# One-electron and two-electron singlet conditions on $E_x$ and $E_c$

## 1. Premises and definitions

**Units.** Hartree atomic units, $\hbar=m_e=e^2/4\pi\varepsilon_0=1$. Lengths are in bohr, energies in hartree ($E_h$). Integrals without limits run over all space.

**Hamiltonian.** $N$ nonrelativistic electrons move in a fixed, real, spin-independent potential $v(\mathbf r)$:

$$\hat H=\hat T+\hat V_{ee}+\sum_i v(\mathbf r_i),\qquad \hat T=-\tfrac12\sum_i\nabla_i^2,\qquad \hat V_{ee}=\sum_{i<j}\frac1{|\mathbf r_i-\mathbf r_j|}.$$

**States.** Wave functions are normalised and antisymmetric, with definite whole numbers $N_\uparrow$ and $N_\downarrow$ of up and down electrons. The spin densities $n_\sigma$ ($\sigma=\uparrow,\downarrow$) add to the density $n$. They are taken to decay at least exponentially and to obey

$$n_\sigma\ge0,\qquad \int n_\sigma\,d^3r=N_\sigma,\qquad \int|\nabla\sqrt{n_\sigma}|^2\,d^3r<\infty .$$

**Constrained search.** Minimise over all wave functions $\Psi$ with the given spin densities:

$$F[n_\uparrow,n_\downarrow]=\min_{\Psi\to n_\uparrow,n_\downarrow}\langle\Psi|\hat T+\hat V_{ee}|\Psi\rangle. \tag{1}$$

Let $E_0$ be the lowest energy for the given $N_\uparrow,N_\downarrow$. By the variational principle $E_v\equiv F+\int vn\,d^3r\ge E_0$, with equality at the spin densities of a ground state.

**Kohn–Sham determinant.** Minimise the kinetic energy over Slater determinants of orthonormal orbitals $\varphi_{i\sigma}$, each of definite spin:

$$T_s[n_\uparrow,n_\downarrow]=\min_{\Phi\to n_\uparrow,n_\downarrow}\langle\Phi|\hat T|\Phi\rangle. \tag{2}$$

From here on $\Phi$ denotes the minimiser.

**Hartree energy and potential.**

$$U[n]=\frac12\iint\frac{n(\mathbf r)\,n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',\qquad v_H[n](\mathbf r)=\int\frac{n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'. \tag{3}$$

**Exchange and correlation.**

$$E_x=\langle\Phi|\hat V_{ee}|\Phi\rangle-U[n],\qquad E_c=F-\langle\Phi|\hat T+\hat V_{ee}|\Phi\rangle. \tag{4}$$

Adding the pieces gives $F=T_s+U+E_x+E_c$. Since $\Phi$ competes in the search (1), $E_c\le0$.

**Potentials.** In a spin channel where $n_\sigma$ is smooth and positive, $v_{x\sigma}$ is defined by the first-order change at fixed electron numbers:

$$\delta E_x=\sum_\sigma\int v_{x\sigma}\,\delta n_\sigma\,d^3r,\qquad \int\delta n_\sigma\,d^3r=0. \tag{5}$$

The same definition gives $v_{c\sigma}$ from $E_c$, where that derivative exists.

A constant added to $v_{x\sigma}$ drops out of (5). Conversely, suppose a continuous $f$ has $\int f\,\delta n\,d^3r=0$ for every allowed $\delta n$. Take for $\delta n$ a narrow positive bump at one point and an equal negative bump at another; then $f$ has the same value at both points. So (5) fixes each potential up to one additive constant. Convention: every potential calculated below is made to vanish at infinity.

## 2. Three properties of the Hartree functional

**Homogeneity.** $U$ is quadratic in its argument and $v_H$ is linear:

$$U[cn]=c^2\,U[n],\qquad v_H[cn]=c\,v_H[n]. \tag{6}$$

**Derivative.** Insert $n+\delta n$ in (3). The kernel is symmetric in $\mathbf r$ and $\mathbf r'$, so the two cross terms are equal and cancel the factor $\tfrac12$:

$$U[n+\delta n]=U[n]+\int v_H[n]\,\delta n\,d^3r+U[\delta n]. \tag{7}$$

The last term is of second order. Hence $\delta U/\delta n=v_H$.

**Positivity.** Let $f$ be real, of either sign, with Fourier transform $\tilde f(\mathbf k)=\int f\,e^{-i\mathbf k\cdot\mathbf r}d^3r$. The transform of $1/r$ is $4\pi/k^2$, so the convolution theorem gives

$$U[f]=\frac12\int\frac{4\pi}{k^2}\,|\tilde f(\mathbf k)|^2\,\frac{d^3k}{(2\pi)^3}. \tag{8}$$

Thus $U[f]>0$ unless $f=0$.

## 3. A spin channel with one orbital

**Exchange of a determinant.** Define the density matrix of each channel,

$$\gamma_\sigma(\mathbf r,\mathbf r')=\sum_i\varphi_{i\sigma}(\mathbf r)\,\varphi^*_{i\sigma}(\mathbf r').$$

By the Slater–Condon rules, $\langle\Phi|\hat V_{ee}|\Phi\rangle$ is a direct sum over all pairs of orbitals minus an exchange sum over pairs of equal spin. Include the terms $i=j$ in both sums, where they cancel each other. The direct sum is then $U[n]$, and (4) leaves

$$E_x=-\frac12\sum_\sigma\iint\frac{|\gamma_\sigma(\mathbf r,\mathbf r')|^2}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'. \tag{9}$$

Both $E_x$ and $T_s$ are sums of separate up and down parts. Orbitals of opposite spin are orthogonal through their spin factors, so the search (2) runs independently in each channel.

**The orbital.** Let $N_\sigma=1$. The density fixes the modulus of the single orbital, so $\varphi=\sqrt{n_\sigma}\,e^{i\theta}$ with real $\theta(\mathbf r)$. Then

$$|\nabla\varphi|^2=|\nabla\sqrt{n_\sigma}|^2+n_\sigma|\nabla\theta|^2 .$$

The second term is non-negative and vanishes for constant $\theta$. The minimum in (2) is therefore attained by $\varphi=\sqrt{n_\sigma}$, and the channel contributes the von Weizsäcker energy

$$T_W[n_\sigma]=\frac12\int|\nabla\sqrt{n_\sigma}|^2\,d^3r=\frac18\int\frac{|\nabla n_\sigma|^2}{n_\sigma}\,d^3r. \tag{10}$$

This functional is homogeneous of degree one: $T_W[cn]=c\,T_W[n]$ for $c>0$.

**Its exchange energy.** With one orbital, $|\gamma_\sigma(\mathbf r,\mathbf r')|^2=n_\sigma(\mathbf r)\,n_\sigma(\mathbf r')$, whatever the phase. The channel's term in (9) becomes a Hartree integral:

$$E_{x\sigma}=-U[n_\sigma]\qquad(N_\sigma=1). \tag{11}$$

**Its orbital equation.** Use $\delta\sqrt{n_\sigma}=\delta n_\sigma/(2\sqrt{n_\sigma})$ in (10) and integrate by parts:

$$\delta T_W=-\int\frac{\nabla^2\sqrt{n_\sigma}}{2\sqrt{n_\sigma}}\,\delta n_\sigma\,d^3r .$$

Make $E_v$ stationary, with a Lagrange multiplier $\varepsilon$ for the normalisation, and multiply by $\varphi=\sqrt{n_\sigma}$. The result is the Kohn–Sham equation

$$\left[-\tfrac12\nabla^2+v+v_H[n]+v_{x\sigma}+v_{c\sigma}\right]\varphi=\varepsilon\varphi. \tag{12}$$

## 4. One electron

Take $N_\uparrow=1$ and $N_\downarrow=0$. The spin densities are $(n,0)$.

**Step 1: no repulsion.** The sum over $i<j$ has no terms, so $\hat V_{ee}=0$.

**Step 2: the two searches coincide.** Every one-electron wave function of spin up is a determinant of one orbital. Hence (1) and (2) minimise the same operator over the same set:

$$F[n,0]=T_s[n,0]=T_W[n].$$

**Step 3: energies.** In (4) put $\langle\Phi|\hat V_{ee}|\Phi\rangle=0$ and $F=T_s$:

$$\boxed{E_x[n,0]=-U[n],\qquad E_c[n,0]=0\qquad(N=1).} \tag{13}$$

The first equality agrees with (11), which came from the exchange integral. By (8), $U[n]>0$: the Hartree term contains a repulsion of the electron with itself, and exchange removes all of it. No property of $v$ was used, so (13) holds for every one-electron density allowed in Section 1.

**Step 4: potentials.** A variation with $\int\delta n\,d^3r=0$ turns a one-electron density into another one. So (13) holds before and after the variation and may be differentiated. With (7),

$$\delta E_x=-\int v_H[n]\,\delta n\,d^3r,\qquad \delta E_c=0 .$$

Comparison with (5) gives

$$\boxed{v_{x\uparrow}=-v_H[n]+C_x,\qquad v_{c\uparrow}=C_c\qquad(N=1).} \tag{14}$$

Since $v_H$ vanishes at infinity, the convention of Section 1 sets $C_x=C_c=0$.

**The empty channel.** The requirements $\delta n_\downarrow\ge0$ and $\int\delta n_\downarrow\,d^3r=0$ force $\delta n_\downarrow=0$. The argument therefore puts no condition on $v_{x\downarrow}$ or $v_{c\downarrow}$.

**Consequences.**

- In (12), $v_H+v_{x\uparrow}+v_{c\uparrow}=0$. The Kohn–Sham equation reduces to the Schrödinger equation in the potential $v$, and its lowest eigenvalue is $\varepsilon=E_0$.
- Far from a localised density the leading multipole term is $v_H\simeq N/r$. Hence $v_{x\uparrow}\simeq-1/r$ at large $r$.

## 5. Two electrons in a singlet

A two-electron singlet is a symmetric spatial function times the antisymmetric spin function

$$\chi=\frac{\uparrow\downarrow-\downarrow\uparrow}{\sqrt2}.$$

Each term of $\chi$ has one up and one down electron. Thus $N_\uparrow=N_\downarrow=1$ and $n_\uparrow=n_\downarrow=n/2$. Write $\rho=n/2$, which is normalised to one.

**Step 1: the determinant.** Each channel holds one orbital. By Section 3 both orbitals equal $\varphi=\sqrt\rho$, so

$$\Phi=\varphi(\mathbf r_1)\,\varphi(\mathbf r_2)\,\chi,\qquad T_s=2\,T_W[\rho]=T_W[n].$$

The Kohn–Sham determinant is itself a singlet.

**Step 2: its repulsion.** The operator $\hat V_{ee}$ does not act on spin, and $\chi$ is normalised. Therefore

$$\langle\Phi|\hat V_{ee}|\Phi\rangle=\iint\frac{\rho(\mathbf r_1)\,\rho(\mathbf r_2)}{|\mathbf r_1-\mathbf r_2|}\,d^3r_1\,d^3r_2\equiv J=2\,U[\rho].$$

**Step 3: the Hartree energy.** By (6), $U[n]=4\,U[\rho]=2J$. Of this, $J$ is the repulsion between the two electrons, and each electron adds a self-repulsion $J/2$.

**Step 4: exchange.** From (4), $E_x=J-2J=-J$:

$$\boxed{E_x[n/2,n/2]=-\tfrac12\,U[n]\qquad(N=2).} \tag{15}$$

Adding (11) for the two channels gives the same result, $-2\,U[n/2]=-U[n]/2$. Exchange removes the two self-repulsions and leaves the mutual repulsion, $U+E_x=J$.

**Step 5: the potential.** Variations at fixed $N_\uparrow=N_\downarrow=1$ keep one orbital in each channel, even when $\delta n_\uparrow\ne\delta n_\downarrow$. Throughout such a variation, (11) gives

$$E_x=-U[n_\uparrow]-U[n_\downarrow].$$

By (7), $v_{x\sigma}=-v_H[n_\sigma]$ up to a constant. Now set $n_\sigma=n/2$ and use (6):

$$\boxed{v_{x\uparrow}=v_{x\downarrow}=-\tfrac12\,v_H[n]+C_x\qquad(N=2).} \tag{16}$$

The convention again sets $C_x=0$. Differentiating (15) with respect to the total density gives the same potential.

**Consequences.**

- At large $r$, $v_H\simeq2/r$, so $v_x\simeq-1/r$ as for one electron.
- Equation (12) becomes $[-\tfrac12\nabla^2+v+\tfrac12v_H[n]+v_c]\varphi=\varepsilon\varphi$. The Hartree and exchange terms together are the potential $v_H[\rho]$ of the other electron.
- The functional $E_v-E_c$ equals $\langle\Phi|\hat H|\Phi\rangle$ for a doubly occupied orbital. Minimising it over $n$ is the restricted Hartree–Fock problem.

**Common form.** For one electron and for the singlet write $n=N\rho$, and let $v_x$ be the potential in an occupied channel. Then (13)–(16) give

$$E_x=-\frac{U[n]}N=-N\,U[\rho],\qquad v_x=-\frac{v_H[n]}N=-v_H[\rho]\qquad(N=1,2). \tag{17}$$

**Role of the spin premise.** Put both electrons in the up channel, in orthonormal orbitals $\varphi_a$ and $\varphi_b$ with densities $\rho_a$ and $\rho_b$. Define

$$J_{ab}=\int\rho_a\,v_H[\rho_b]\,d^3r,\qquad p=\varphi_a\varphi_b^*,\qquad K=2\,U[\mathrm{Re}\,p]+2\,U[\mathrm{Im}\,p],$$

with $J_{aa}$ and $J_{bb}$ defined likewise. Equations (3) and (9) give

$$U[n]=\tfrac12(J_{aa}+J_{bb})+J_{ab},\qquad E_x=-\tfrac12(J_{aa}+J_{bb})-K .$$

Since $U[\rho_a-\rho_b]=\tfrac12(J_{aa}+J_{bb})-J_{ab}$, it follows that

$$E_x+\tfrac12U[n]=-\tfrac12\,U[\rho_a-\rho_b]-K .$$

By (8) neither term on the right is positive. Both vanishing would require $\rho_a=\rho_b$ and $\varphi_a\varphi_b^*=0$ everywhere, which normalised orbitals cannot satisfy. So two parallel spins have $E_x<-U/2$, and (15) does not extend to them.

## 6. The singlet has negative correlation energy

Claim: for $N=2$ and smooth $\rho>0$, $E_c<0$. The proof constructs a singlet with the same density as $\Phi$ and a lower value of $\langle\hat T+\hat V_{ee}\rangle$.

**Trial state.** Choose a smooth, real, non-constant function $g(\mathbf r)$ with bounded gradient and

$$|g|\le1,\qquad \int\rho\,g\,d^3r=0 .$$

Any bounded, smooth, non-constant function with bounded gradient serves, once its mean is subtracted and it is rescaled. Subscripts 1 and 2 denote the arguments $\mathbf r_1$ and $\mathbf r_2$. For real $t$ with $|t|<1$ set

$$\Psi_t=\sqrt P\,\chi,\qquad P=\rho_1\rho_2\,(1+t\,g_1g_2).$$

$P$ is positive and symmetric, so $\Psi_t$ is a singlet, and $\Psi_0=\Phi$.

**Density.** The zero mean of $g$ gives $\int P\,d^3r_2=\rho_1$ for every $t$. So $\Psi_t$ is normalised, has spin densities $(\rho,\rho)$, and competes in (1).

**Repulsion.** $P$ is linear in $t$, hence

$$\langle\hat V_{ee}\rangle_t=J+tB,\qquad B=2\,U[\rho g].$$

By (8), $B>0$.

**Kinetic energy.** The two electrons contribute equally, so

$$\langle\hat T\rangle_t=\iint|\nabla_1\sqrt P|^2\,d^3r_1\,d^3r_2=\frac14\iint\frac{|\nabla_1P|^2}{P}\,d^3r_1\,d^3r_2 .$$

Expand the integrand:

$$\frac{|\nabla_1P|^2}{P}=P\,\frac{|\nabla\rho_1|^2}{\rho_1^2}+2t\,\rho_2g_2\,\nabla\rho_1\cdot\nabla g_1+t^2\,\frac{\rho_1\rho_2\,g_2^2\,|\nabla g_1|^2}{1+t\,g_1g_2}.$$

Integrate term by term, with the factor $\tfrac14$.

- The first term gives $\tfrac14\int|\nabla\rho|^2/\rho\,d^3r=2\,T_W[\rho]=T_s$.
- The second vanishes, because $\int\rho_2g_2\,d^3r_2=0$.
- In the third the denominator is at least $1-|t|$.

Therefore

$$\langle\hat T\rangle_t\le T_s+\frac{At^2}{1-|t|},\qquad A=\frac14\int\rho\,g^2\,d^3r\int\rho\,|\nabla g|^2\,d^3r .$$

**Conclusion.** By (1), $F\le\langle\hat T+\hat V_{ee}\rangle_t$. Subtract $T_s+J$ and use (4):

$$E_c\le tB+\frac{At^2}{1-|t|}. \tag{18}$$

For small negative $t$ the linear term dominates and the right side is negative. Hence $E_c<0$. The exchange condition has a two-electron counterpart, but the condition $E_c=0$ of (13) does not carry over to the singlet.

## 7. Scaling links energy and potential

Define $n_\lambda(\mathbf r)=\lambda^3n(\lambda\mathbf r)$ with $\lambda>0$; this preserves the electron number. Changing variables in (3) gives $U[n_\lambda]=\lambda\,U[n]$. By (17), $E_x$ is also proportional to $\lambda$, so $dE_x/d\lambda=E_x$ at $\lambda=1$.

At $\lambda=1$ the density changes at the rate

$$\frac{\partial n_\lambda}{\partial\lambda}=3n+\mathbf r\cdot\nabla n=\nabla\cdot(\mathbf r\,n).$$

This integrates to zero and is an allowed variation in (5). Insert it and integrate by parts; the surface term vanishes because $n$ decays exponentially:

$$E_x=-\int n\;\mathbf r\cdot\nabla v_x\,d^3r. \tag{19}$$

This virial relation is independent of the constant $C_x$. It recovers the energy from the potential.

## 8. Consequences for semilocal functionals

Call a functional semilocal if it is the integral of an energy density that depends on the spin densities, their derivatives and the kinetic energy densities $\tau_\sigma=\tfrac12\sum_i|\nabla\varphi_{i\sigma}|^2$ at the same point. The energy density has no explicit dependence on position and is zero in empty space.

**Exchange.** Let $b$ be a spherical one-electron density, with $\sqrt b$ smooth and zero beyond a radius $a$. Share one electron between two copies a distance $d>2a$ apart:

$$n_d(\mathbf r)=\tfrac12\,b(\mathbf r)+\tfrac12\,b(\mathbf r-\mathbf d).$$

The copies do not overlap. A semilocal functional is then a sum of two separate contributions, neither of which depends on $d$.

By (6) each copy has Hartree energy $U[b]/4$. By Newton's shell theorem the copies repel like two point charges of size $\tfrac12$. So (13) requires

$$E_x[n_d,0]=-\tfrac12\,U[b]-\frac1{4d},$$

which does depend on $d$. No semilocal functional satisfies the exchange condition (13) for all one-electron densities. The singlet density $2n_d$ has twice this exchange energy, so the same conclusion holds for (15).

**Correlation.** Let $\tau=\tau_\uparrow+\tau_\downarrow$, $\tau_W=|\nabla n|^2/(8n)$ and $s=(n_\uparrow-n_\downarrow)/n$. By (10), $\tau=\tau_W$ for one electron and for the singlet, while $s^2=1$ for the first and $s=0$ for the second. Where $\tau>0$, the factor

$$1-s^2\,\frac{\tau_W}{\tau}$$

is thus zero for one electron and one for the singlet. Multiplying a finite semilocal correlation energy density by it enforces $E_c[n,0]=0$ and leaves the singlet value unchanged.

## 9. The 1s orbital

Take a normalised orbital of exponent $\zeta>0$:

$$\varphi=\sqrt{\frac{\zeta^3}{\pi}}\;e^{-\zeta r},\qquad \rho=\frac{\zeta^3}{\pi}\,e^{-2\zeta r}.$$

The integrals over the whole radial axis follow from $\int_0^\infty r^me^{-cr}dr=m!/c^{m+1}$. In particular,

$$T_W[\rho]=\frac{\zeta^2}2,\qquad \int\frac{\rho}{r}\,d^3r=\zeta .$$

**Potential.** Write $w=v_H[\rho]$. By the shell theorem, the charge inside radius $r$ acts as if it were at the origin, and a shell at $r'>r$ contributes its charge divided by $r'$:

$$w(r)=\frac{Q(r)}r+\int_r^\infty4\pi r'\rho(r')\,dr',\qquad Q(r)=\int_0^r4\pi r'^2\rho(r')\,dr'.$$

Integration by parts gives

$$Q(r)=1-(1+2\zeta r+2\zeta^2r^2)\,e^{-2\zeta r},\qquad \int_r^\infty4\pi r'\rho\,dr'=\zeta\,(1+2\zeta r)\,e^{-2\zeta r}.$$

In the sum the terms in $\zeta^2r$ cancel. By (17), for both $N=1$ and $N=2$,

$$v_x(r)=-w(r)=-\frac{1-(1+\zeta r)\,e^{-2\zeta r}}{r}. \tag{20}$$

The limits are $v_x(0)=-\zeta$ and $v_x\simeq-1/r$ at large $r$.

**Energy.** The integral $J=\int\rho\,w\,d^3r$ splits into three terms:

$$J=4\zeta^3\int_0^\infty\left[r\,e^{-2\zeta r}-r\,e^{-4\zeta r}-\zeta r^2e^{-4\zeta r}\right]dr=\zeta\left(1-\frac14-\frac18\right)=\frac{5\zeta}8 .$$

So $U[\rho]=J/2=5\zeta/16$. Equations (6) and (17) now give

$$\boxed{N=1:\quad U=\frac{5\zeta}{16},\quad E_x=-\frac{5\zeta}{16};\qquad N=2:\quad U=\frac{5\zeta}4,\quad E_x=-\frac{5\zeta}8.} \tag{21}$$

**Check by the virial relation.** Gauss's law gives $dv_x/dr=Q/r^2$. With $n=N\rho$, (19) becomes

$$E_x=-N\int\rho\,\frac{Q}{r}\,d^3r=-N\zeta\left(1-\frac14-\frac14-\frac3{16}\right)=-\frac{5N\zeta}{16},$$

in agreement with (21).

**Hydrogenic ion.** Take a fixed point nucleus, $v=-Z/r$. Direct differentiation gives

$$-\tfrac12\nabla^2\varphi=\left(\frac\zeta r-\frac{\zeta^2}2\right)\varphi .$$

So $\varphi$ solves the Schrödinger equation when $\zeta=Z$. It has no node and is therefore the ground state. The terms of the energy are

$$E_0=\underbrace{\frac{Z^2}2}_{T_s}\;\underbrace{-\,Z^2}_{\int vn}\;+\underbrace{\frac{5Z}{16}}_{U}\;\underbrace{-\,\frac{5Z}{16}}_{E_x}=-\frac{Z^2}2 .$$

The self-repulsion removed by exchange is the fraction $5/(8Z)$ of the binding energy $|E_0|$.

**Two electrons at the same nucleus.** Assume the model density $n=2\rho$, with $\zeta$ free and $Z\ge1$. Equation (21) gives the exchange energy of this density for each $\zeta$. The energy without correlation is

$$E_v-E_c=\zeta^2-2Z\zeta+\frac{5\zeta}4-\frac{5\zeta}8 .$$

Its derivative $2\zeta-2Z+\tfrac58$ vanishes at the minimum:

$$\zeta=Z-\frac5{16},\qquad E_v-E_c=-\left(Z-\frac5{16}\right)^2. \tag{22}$$

Since $E_0\le E_v$, and $E_c<0$ by Section 6, the ground-state energy of the two-electron ion lies strictly below this value.

**Local exchange on the same densities.** The local spin-density (LSD) exchange functional and its derivative are

$$E_x^{\rm LSD}=-\frac32\left(\frac3{4\pi}\right)^{1/3}\sum_\sigma\int n_\sigma^{4/3}\,d^3r,\qquad v_{x\sigma}^{\rm LSD}=-\left(\frac{6\,n_\sigma}{\pi}\right)^{1/3}.$$

Each of the $N$ occupied channels has $n_\sigma=\rho$, and $\int\rho^{4/3}d^3r=\tfrac{27}{64}\,\pi^{-1/3}\zeta$. Hence

$$E_x^{\rm LSD}=-\frac{81}{128}\left(\frac3{4\pi^2}\right)^{1/3}N\zeta,\qquad v_x^{\rm LSD}=-\left(\frac6{\pi^2}\right)^{1/3}\zeta\,e^{-2\zeta r/3}. \tag{23}$$

This potential decays exponentially, whereas (20) decays as $-1/r$. Dividing the energy in (23) by that in (21) gives a ratio $\kappa$ independent of $N$ and $\zeta$. The self-repulsion left uncancelled, $\Delta=E_x^{\rm LSD}-E_x$, follows from it:

$$\kappa=\frac{81}{40}\left(\frac3{4\pi^2}\right)^{1/3},\qquad \Delta=(1-\kappa)\,\frac{5N\zeta}{16}. \tag{24}$$

## 10. Numerical illustration

Evaluate (20)–(24) for three densities: the ground state of H, the ground state of the hydrogenic ion Li²⁺, and the assumed $1s^2$ model density for Li⁺ with $\zeta$ from (22). The last column holds results of that model. Energies and potentials are in hartree, $\zeta$ in inverse bohr.

| Quantity | H | Li²⁺ | $1s^2$ model of Li⁺ |
|---|---|---|---|
| $N$ | 1 | 1 | 2 |
| $Z$ | 1 | 3 | 3 |
| $\zeta$ | 1 | 3 | 2.6875 |
| $T_s$ | 0.5000 | 4.5000 | 7.2227 |
| $\int vn\,d^3r$ | -1.0000 | -9.0000 | -16.1250 |
| $U$ | 0.3125 | 0.9375 | 3.3594 |
| $E_x$ | -0.3125 | -0.9375 | -1.6797 |
| $E_v-E_c$ | -0.5000 | -4.5000 | -7.2227 |
| $E_c$ | 0 | 0 | negative |
| $v_x(0)$ | -1.0000 | -3.0000 | -2.6875 |
| $E_x^{\rm LSD}$ | -0.2680 | -0.8041 | -1.4407 |
| $\Delta$ | 0.0445 | 0.1334 | 0.2390 |

In the one-electron columns $U$ and $E_x$ cancel, and $E_v-E_c$ is the ground-state energy $-Z^2/2$. In the singlet column exchange cancels half of $U$ and leaves the mutual repulsion $J=$ 1.6797 hartree.

In all three columns the local functional gives the fraction $\kappa=$ 0.8577 of the exchange energy. For hydrogen the self-repulsion is $U=$ 8.50 eV. Condition (13) removes all of it, while local exchange on the same density leaves $\Delta=$ 1.21 eV.

At $r=$ 5 bohr in hydrogen, the Hartree potential is 0.1999 hartree, and $v_x$ cancels it by (14). The local potential there is −0.0302 hartree, so $v_H+v_x^{\rm LSD}=$ 0.170 hartree, where the one-electron condition requires zero.

The exchange potential of hydrogen ($N=1$, $\zeta=$ 1) is plotted against $r$ in its exact form (20) and its local form (23), together with the sum $v_H+v_x^{\rm LSD}$. The exact potential cancels $v_H$ at every radius, whereas the local one is too shallow throughout and leaves a positive remainder. Far from the nucleus the local potential dies out exponentially, and the remainder approaches the full self-repulsion $v_H\simeq1/r$.

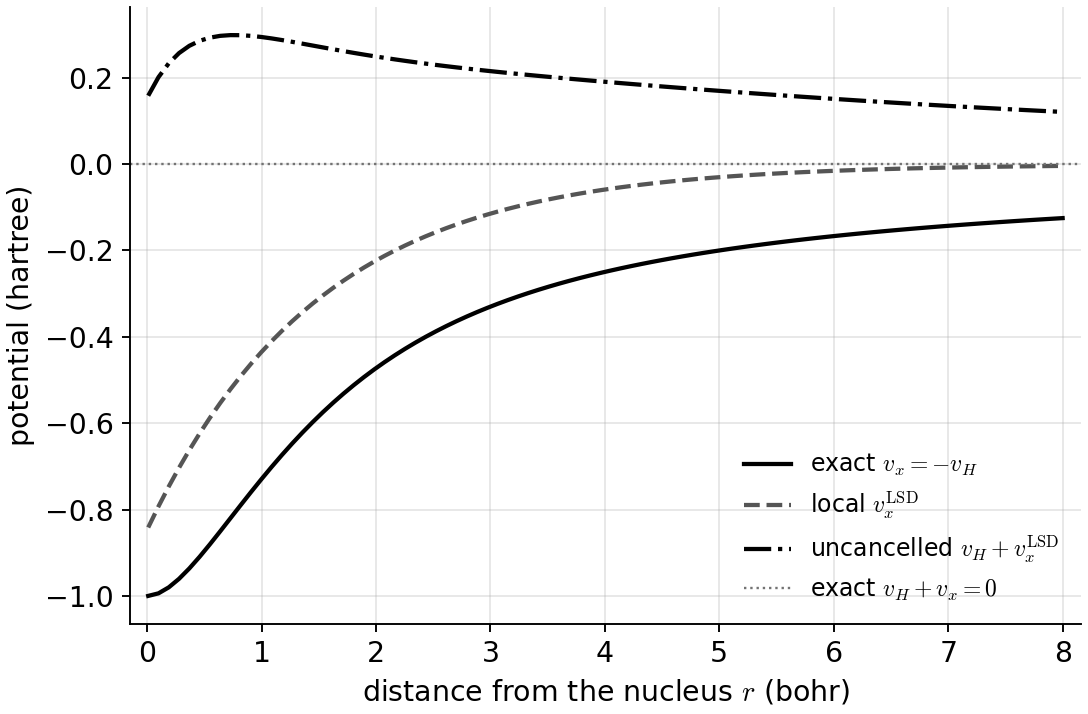

